**Question: How do I get the true reaction order and activation energies from etch rates under mixed control?**

I have an exercise about an InP disc rotating in a bromine-based etchant. The etching is under mixed control: transport and the surface reaction together set the rate. The data are made up for the exercise and rounded as measurements would be. Both runs use the same bromine concentration c and are centred on T = 298 K.

Run 1, angular speed ω₁ = 10 rad/s:
- etch rate R₁ = 18.3 nm/s
- apparent order in bromine, p₁ = ∂ln R/∂ln c = 0.80
- rotation exponent, s₁ = ∂ln R/∂ln ω = 0.29
- apparent activation energy, E₁ = 320 meV

Run 2, angular speed ω₂ = 160 rad/s:
- etch rate R₂ = 29.8 nm/s
- p₂ = 0.58
- s₂ = 0.09
- E₂ = 462 meV

The standard errors are ±0.02 for each p, ±0.01 for each s and ±8 meV for each E, all independent. The slopes are local ones, taken at the stated c, ω and T.

What is the order n of the surface reaction? How close is each run to the diffusion limit? What are the activation energies of reaction and mass transfer, and how certain are they? Can I simply take E₂ as the energy of the surface reaction?

**Answer**

Each measured slope is a weighted mean of a reaction value and a transport value, with the same weight throughout. The rotation exponent gives you that weight directly, and the rest is linear algebra.

**1. The model**

Let bromine be the one reactant whose supply matters, with concentration c in the bulk and cₛ at the surface. The surface reaction is irreversible, with order n > 0. In the steady state, supply equals consumption:

R = βk cₛⁿ = βkₘ(c − cₛ)

Here k is the rate constant, kₘ the mass-transfer coefficient, and β converts bromine flux into etch rate. I take β as constant, and k and kₘ as independent of c.

For kₘ I use Levich's law, kₘ ∝ ω^(1/2). Its premises are a smooth disc in steady laminar flow, a large volume of liquid, and a concentration layer much thinner than the flow layer.

The diffusion-limited rate is βkₘc, reached when cₛ = 0. Define θ as the actual rate divided by that limit. Then

θ = 1 − cₛ/c, so cₛ = (1 − θ)c.

Activation energies are defined locally, E = −∂ln(quantity)/∂(1/k_BT), where k_B is Boltzmann's constant. I write Eₖ for k and Eₘ for kₘ. The apparent energy is the same derivative of R at fixed c and ω.

**2. One equation for all the slopes**

The reaction side gives

d ln R = d ln k + n d ln cₛ.

The transport side, cₛ = c − R/(βkₘ), gives after differentiation and division by c

(1 − θ) d ln cₛ = d ln c − θ(d ln R − d ln kₘ).

Eliminate d ln cₛ and write D = 1 − θ + nθ:

D d ln R = (1 − θ) d ln k + n d ln c + nθ d ln kₘ.

Reading off the coefficients:

- apparent order: p = n/D
- apparent energy: E = [(1 − θ)Eₖ + nθEₘ]/D
- rotation exponent: s = nθ/(2D)

Now define the transport weight w = nθ/D. Since 1 − w = (1 − θ)/D, the three results become

- p = (1 − w)n + w
- E = (1 − w)Eₖ + wEₘ
- s = w/2

So the order is a mean of n and 1, and the energy is a mean of Eₖ and Eₘ. The weight is w = 2s, which you have measured.

**3. Order and distance from the diffusion limit**

Solving for the unknowns in each run:

n = (p − 2s)/(1 − 2s)
θ = 2s/p

The second line follows from w/p = θ. To first order, independent errors σ carry through as

σₙ = √[σₚ² + 4(1 − n)²σₛ²]/(1 − w)
σ_θ = θ√[(σₛ/s)² + (σₚ/p)²]

Your data give:

- Run 1: w₁ = 0.58, θ₁ = 0.725 ± 0.031, n = 0.524 ± 0.053
- Run 2: w₂ = 0.18, θ₂ = 0.310 ± 0.036, n = 0.488 ± 0.027

The two orders differ by less than the standard error of their difference, so one n serves both runs. Weighting each by 1/σₙ² gives

**n = 0.495 ± 0.024**

This agrees with half order within one standard error. First order lies more than ten standard errors away.

The weight w and the fraction θ are different quantities here. From their definitions,

w − θ = −(1 − n)θ(1 − θ)/D,

which is negative for n < 1 and 0 < θ < 1. If you assumed first order and set θ = 2s, you would put run 1 at 0.58 of its diffusion limit instead of 0.725.

**4. The two activation energies**

Two runs give two linear equations:

E₁ = (1 − w₁)Eₖ + w₁Eₘ
E₂ = (1 − w₂)Eₖ + w₂Eₘ

Their solution is

Eₖ = (w₁E₂ − w₂E₁)/(w₁ − w₂)
Eₘ = [(1 − w₂)E₁ − (1 − w₁)E₂]/(w₁ − w₂)

For the errors, set g = Eₖ − Eₘ and differentiate each equation, Eᵢ = Eₖ − gwᵢ:

(1 − wᵢ)δEₖ + wᵢδEₘ = δEᵢ + 2g δsᵢ

An error in the rotation exponent therefore acts like an extra error in the measured energy. The right-hand side has standard deviation

u = √(σ_E² + 4g²σₛ²) = 10.7 meV,

the same for both runs. Of u², 44 % comes from the rotation exponents. Solving the linear equations for δEₖ and δEₘ gives

σ(Eₖ) = u√(w₁² + w₂²)/(w₁ − w₂)
σ(Eₘ) = u√[(1 − w₁)² + (1 − w₂)²]/(w₁ − w₂)

and hence

**Eₖ = 526 ± 16 meV**
**Eₘ = 171 ± 25 meV**

These two errors are not independent, because both energies come from the same straight line of E against w. For the difference, use

σ(g) = √2 u/(w₁ − w₂),

which gives g = 355 ± 38 meV. Adding the errors of Eₖ and Eₘ in quadrature would leave out their negative covariance and make σ(g) too small.

The apparent activation energy E is plotted against the transport weight w, with Eₖ = 526 meV and Eₘ = 171 meV held fixed. The line is drawn through the two runs and meets Eₖ at w = 0 and Eₘ at w = 1. Run 2, at w = 0.18, is the nearer of the two to the reaction end but still lies visibly below Eₖ.

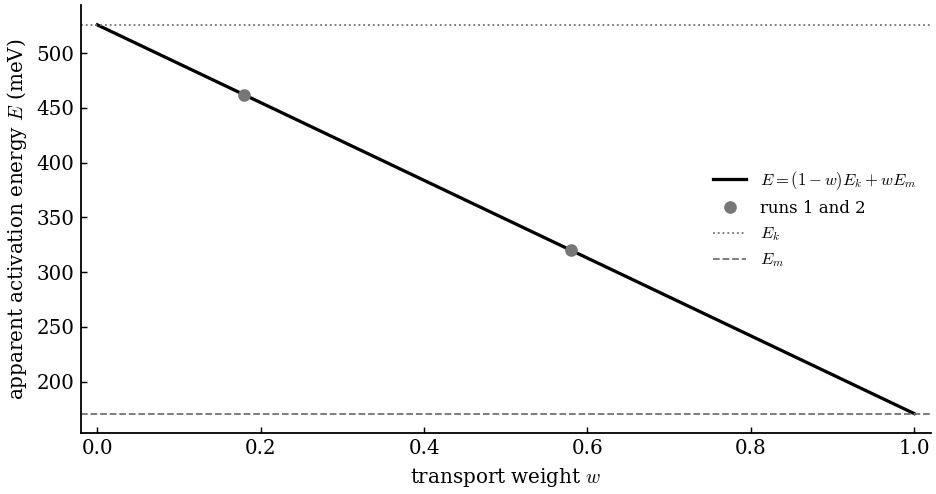

So E₂ is not the surface energy. It lies w₂g = 64 meV below Eₖ, more than seven times the standard error you quote for E₂. The faster run still carries a transport weight of 0.18.

**5. A check with the rates themselves**

The absolute rates have not been used so far. At equal c and T, R is proportional to θkₘ, so the model predicts

R₂/R₁ = (θ₂/θ₁)(ω₂/ω₁)^(1/2) = 1.71 ± 0.21.

The error is the prediction times the root of the summed squares of σ_θ/θ for both runs. Your rates give 1.63, within one standard error. The slopes and the rates are therefore compatible with the same model.

**6. Why the temperature slope has to be local**

The steady-state equation can be written as

θ/(1 − θ)ⁿ = κ, with κ = k cⁿ⁻¹/kₘ.

Differentiating its logarithm gives dθ/d ln κ = θ(1 − θ)/D, and the definition of w gives dw/dθ = n/D². Together:

dw/d ln κ = w(1 − w)/D

If Eₖ and Eₘ do not vary with temperature, then d ln κ/dT = g/(k_BT²), and

dE/dT = −g² w(1 − w)/(D k_BT²).

The minus sign means that the apparent energy falls as the disc warms, whichever of Eₖ and Eₘ is larger. With each run's own n and θ, the inferred parameters give −6.1 meV per kelvin for run 1 and −2.9 meV per kelvin for run 2.

The Arrhenius plot is therefore curved. A difference quotient over points placed symmetrically in 1/T about the centre cancels the first-order change of slope. A one-sided quotient keeps it and shifts E, and that shift passes into both Eₖ and Eₘ.

**Summary for your data**

The surface reaction has order 0.50. The slow run reaches 0.72 of its diffusion limit and the fast run 0.31. The energies are 526 meV for the reaction and 171 meV for mass transfer. Since the readings were made up, these values describe the model disc of the exercise and are not measured properties of InP.